Dear colleague,

The first calculation in this letter is wrong. It concludes that a parcel of 0.13 N tetramethylammonium hydroxide (TMAH) developer loaded with hydroxystyrene oligomer is safe from redeposition, when its own premises put the parcel above the solubility limit. Its one faulty line leaves the independence of dilution intact, so a check of that property passes the wrong answer. After the attempt I give the symptom that exposes it, the faulty line, the mended derivation and the size of the error.

The model

Each phenolic group of the oligomer is a weak-acid site HA, and all sites ionize independently with one acid constant Ka. The solution is ideal, so concentrations stand for activities. The temperature is fixed and volumes add. TMAH is a fully dissociated base with one hydroxide per cation, so its normality equals its molar concentration cb. No other acid, base or salt is present.

Write ca for the total concentration of dissolved sites, n = [HA] for the neutral ones, a = [A⁻] for the ionized ones, w = [OH⁻] and h = [H⁺]. With Kw the ion product of water, mass action, the count of sites and charge neutrality read

Ka = h·a/n and Kw = h·w,   (1)

n + a = ca,   (2)

cb + h = a + w.   (3)

In (3), cb is the concentration of tetramethylammonium cations. Eliminating h between the two relations (1) gives

n = Kh·a/w, with Kh = Kw/Ka.   (4)

Kh is the constant of the hydrolysis A⁻ + H₂O ⇌ HA + OH⁻.

For redeposition I take the premise that a solid made of neutral sites, and holding no cations, can form when n exceeds a solubility S₀. This criterion counts neutral sites whichever chain carries them. The measure of risk is the saturation ratio σ = n/S₀, evaluated for the homogeneous liquid before anything has come out of it. A value σ > 1 means that the load cannot all stay dissolved at equilibrium. Two pure numbers describe a parcel,

f = ca/cb and r = S₀/Kh = S₀·Ka/Kw.

I call f the load; excess base means 0 < f < 1. Dilution with pure water by a volume factor D ≥ 1 replaces ca and cb by ca/D and cb/D and leaves f and r as they were.

The constants are assumed round values of the model: Kw = 1.0 × 10⁻¹⁴ mol²/L², Ka = 1.0 × 10⁻¹⁰ mol/L and S₀ = 0.20 mmol/L. They give Kh = 0.10 mmol/L and r = 2.0. Every numerical result below belongs to this model and is no measured property of a resist. The parcel to be judged has cb = 0.13 mol/L and f = 0.8, so that ca = 0.104 mol/L.

The wrong attempt

The base is strong and in excess, so nearly every site is ionized:

a ≈ ca.   (W1)

The base is fully dissociated, so, the attempt says, the hydroxide concentration is that of the developer:

w ≈ cb.   (W2, wrong)

Insert both in (4), and let a prime mark the results of this attempt:

n′ = Kh·ca/cb = Kh·f, so σ′ = f/r.   (W3, wrong)

Dilution cancels between ca and cb. The condition σ′ > 1 for precipitation becomes

f > r.   (W4, wrong)

For our parcel this gives n′ = 0.080 mmol/L and σ′ = 0.40, below saturation. Since r exceeds 1 in the model, the attempt goes further and declares every load with excess base safe. Both verdicts are wrong.

The symptom

Any function of ca/cb alone is unchanged by dilution, so the invariance of (W3) says nothing about whether it is the right function. Counting charges does test it. According to (W1) and (W2), the anions add up to ca + cb = 0.234 mol/L. The cations add up to cb + h, where h = Kw/cb = 7.7 × 10⁻¹⁴ mol/L, and so to 0.130 mol/L. The supposed solution holds 1.8 negative charges for each positive one, in violation of (3). The attempt did not use (3) at any step, which is how the violation got through.

The same defect shows in a quantity you can read with an electrode. Define pH = −log₁₀(h/c°), with c° = 1 mol/L. Line (W2) gives pH = 13.11 at every load, the value for fresh developer, as though the sites could give up their protons without using any base. Charge neutrality with a ≈ ca leaves room for a hydroxide concentration of about cb − ca = 0.026 mol/L, which means pH = 12.41. A calculation in which the pH does not respond to the load has lost track of the base.

The faulty line

The fault is in (W2). Full dissociation of TMAH fixes the cation concentration at cb. It does not fix the hydroxide concentration, because each site that ionizes consumes one hydroxide ion:

HA + OH⁻ → A⁻ + H₂O.

Substituting a = ca − n from (2) into (3) gives the hydroxide that remains,

w = cb − ca + n + h.   (5)

The leading part is the free base cb − ca. Line (W2) puts the initial base in its place, which would need ca ≪ cb. Excess base supplies the weaker statement ca < cb, and in our parcel the sites take up most of the hydroxide.

The mended derivation

Insert (2) and (5) in (4). With no approximation beyond the model,

n = Kh·(ca − n)/(cb − ca + n + h).   (6)

Now take the premise of little hydrolysis, by which I mean the two conditions n ≪ ca and n + h ≪ cb − ca. The first is (W1). The second says that hydrolysis and the ionization of water add little to the free base. Under them (6) reduces to

n₀ = Kh·ca/(cb − ca) = (Kw/Ka)·f/(1 − f),

σ₀ = n₀/S₀ = f/[r·(1 − f)].   (7)

Dilution divides both ca and cb − ca by D, so n₀ and σ₀ are unchanged. The cancellation has two parts. The free hydroxide falls by the factor D, which raises the neutral fraction of the sites, n₀/ca = Kh/(cb − ca), by the factor D. The total concentration of sites falls by the same factor. Their product, the concentration to be compared with S₀, stays where it was.

Precipitation requires σ₀ > 1, that is f > r·(1 − f). Collecting the terms in f gives

ca/cb > f*, with f* = r/(1 + r).   (8)

This threshold lies below 1 for every positive r. Within (7), the neutral sites therefore reach saturation before the free base is used up, whatever their solubility.

As a necessary condition, (8) holds without the premise of little hydrolysis. The numerator of (6) is smaller than Kh·ca and its denominator is larger than cb − ca, so n < n₀ at every dilution. If n exceeds S₀, then n₀ does too, and (8) follows. A parcel with f ≤ f* cannot be brought to saturation by any amount of pure water.

How far the invariance reaches

In the undiluted parcel, n₀/ca = 0.38 % and n₀/(cb − ca) = 1.5 %. Both ratios grow in proportion to D, so enough dilution ends the premise of little hydrolysis. To follow the parcel further, solve (2) and (4) for a and n in terms of w and insert the result in (3):

cb/D + Kw/w = w + (ca/D)·w/(w + Kh),

n = (ca/D)·Kh/(w + Kh).   (9)

In the first equation the left side falls with w from infinity and the right side rises from zero without bound, so there is one positive root. The second equation then gives n, and hence σ. For our parcel, where (7) gives σ₀ = 2 at every dilution, the full balance (9) gives:

D = 1: σ = 1.96
D = 3: σ = 1.90
D = 10: σ = 1.71
D = 30: σ = 1.39
D = 100: σ = 0.947

All these values lie below σ₀, as the bound demands, and they fall as water is added. Dilution by a factor of 10 lowers σ by 13 %.

The threshold of the full balance has a closed form. At saturation n = S₀, so (4) gives a = r·w, and (3) becomes

(1 + r)·w² − (cb/D)·w − Kw = 0.

Take the positive root, insert it in the count of sites ca/D = S₀ + r·w, and divide by cb/D. The load at saturation is

fsat(D) = (f*/2)·[1 + √(1 + 4(1 + r)·Kw·D²/cb²)] + D·S₀/cb.   (10)

Loads above fsat are supersaturated and loads below it are not, because n rises with the load. To see this, write (3) and (4) together as cb/D = w·(1 + n/Kh) − Kw/w. The right side increases with both n and w, so at fixed cb/D a larger n means a smaller w. Then a = cb/D + Kw/w − w is larger, and so is the total n + a.

Equation (10) exceeds f* and increases with D. Pure water therefore cannot turn an undersaturated parcel of this model into a supersaturated one. For the undiluted developer, fsat = 0.668, against f* = 0.667 from (8). Our parcel remains supersaturated until fsat has risen to its load, which happens at D = 87.

The size of the error

Dividing (7) by (W3), and the wrong threshold (W4) by the mended one (8), gives

n₀/n′ = 1/(1 − f) and r/f* = 1 + r.   (11)

The slip underestimates the neutral concentration by the fraction f of n₀, and it overestimates the tolerable load by the factor 1 + r. Both errors make the liquid look safer than it is. The first grows with the load as follows:

f = 0.1: wrong σ′ = 0.0500, mended σ₀ = 0.0556, ratio 1.11
f = 0.5: wrong σ′ = 0.250, mended σ₀ = 0.500, ratio 2
f = 0.8: wrong σ′ = 0.400, mended σ₀ = 2, ratio 5

For our parcel in 0.13 N TMAH, the attempt gave n′ = 0.080 mmol/L. The mended formula gives n₀ = 0.400 mmol/L, and the full balance gives 0.393 mmol/L. The premise of little hydrolysis thus overestimates n by 1.9 %, while the slip makes it too small by a factor of 4.9 and puts it on the wrong side of S₀.

The gap between the wrong σ′ and the mended σ₀ widens with the load, so that σ₀ crosses saturation at f* = 0.667 while σ′ never reaches it. The figure shows both against f for r = 2.0, together with the full balance (9) for cb = 0.13 mol/L, undiluted and at D = 100. The undiluted curve follows σ₀ closely until the free base is nearly used up, and the diluted one lies lower and passes just under saturation at our parcel's load.

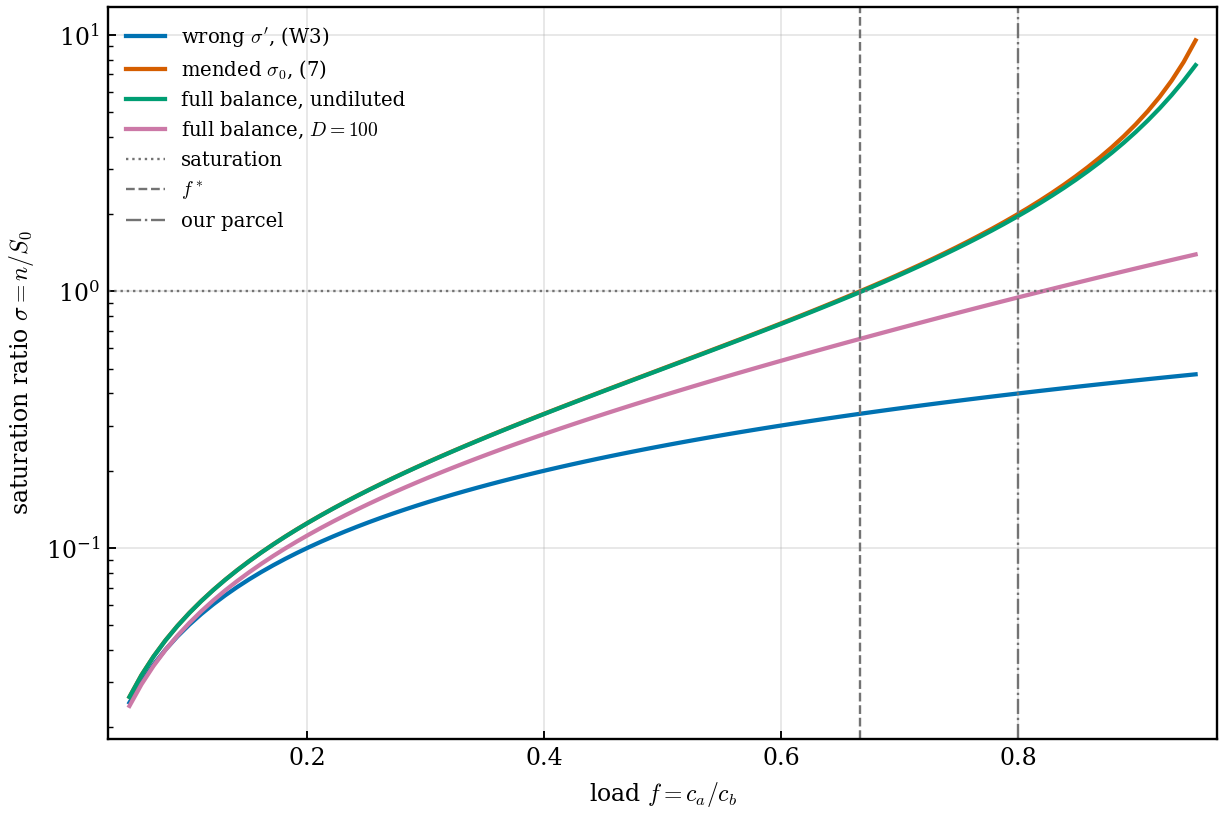

The attempt placed the onset of precipitation at ca = r·cb = 0.260 mol/L, which is more sites than there is base to ionize. Equation (8) places it at ca = f*·cb = 0.0867 mol/L, lower by a factor of 3.0. In the undiluted developer the attempt gives the wrong verdict for every load between 0.668 and 1.

The missed deposit follows from (10). The solid removes sites and no cations, so at unchanged liquid volume cb stays fixed and the dissolved load falls from f to fsat(1). The amount that leaves each litre is given by (f − fsat(1))·cb, which is 17.1 mmol, or 16.5 % of all the sites. The attempt predicted none. This amount is larger than the initial surplus n − S₀ = 0.19 mmol/L, because hydrolysis replaces neutral sites as the solid takes them away.

These results rest on an ideal solution of independent sites, on a diluent that brings no acid, base or salt, and on a solubility set by the concentration of neutral sites. For the invariance (7), little hydrolysis is needed as well. Under those premises, the number to work out for a parcel before you rinse it is its ratio of sites to remaining free base, ca/(cb − ca). Precipitation requires that ratio to exceed r, and pure water does not change it.

With best regards,
your colleague in theory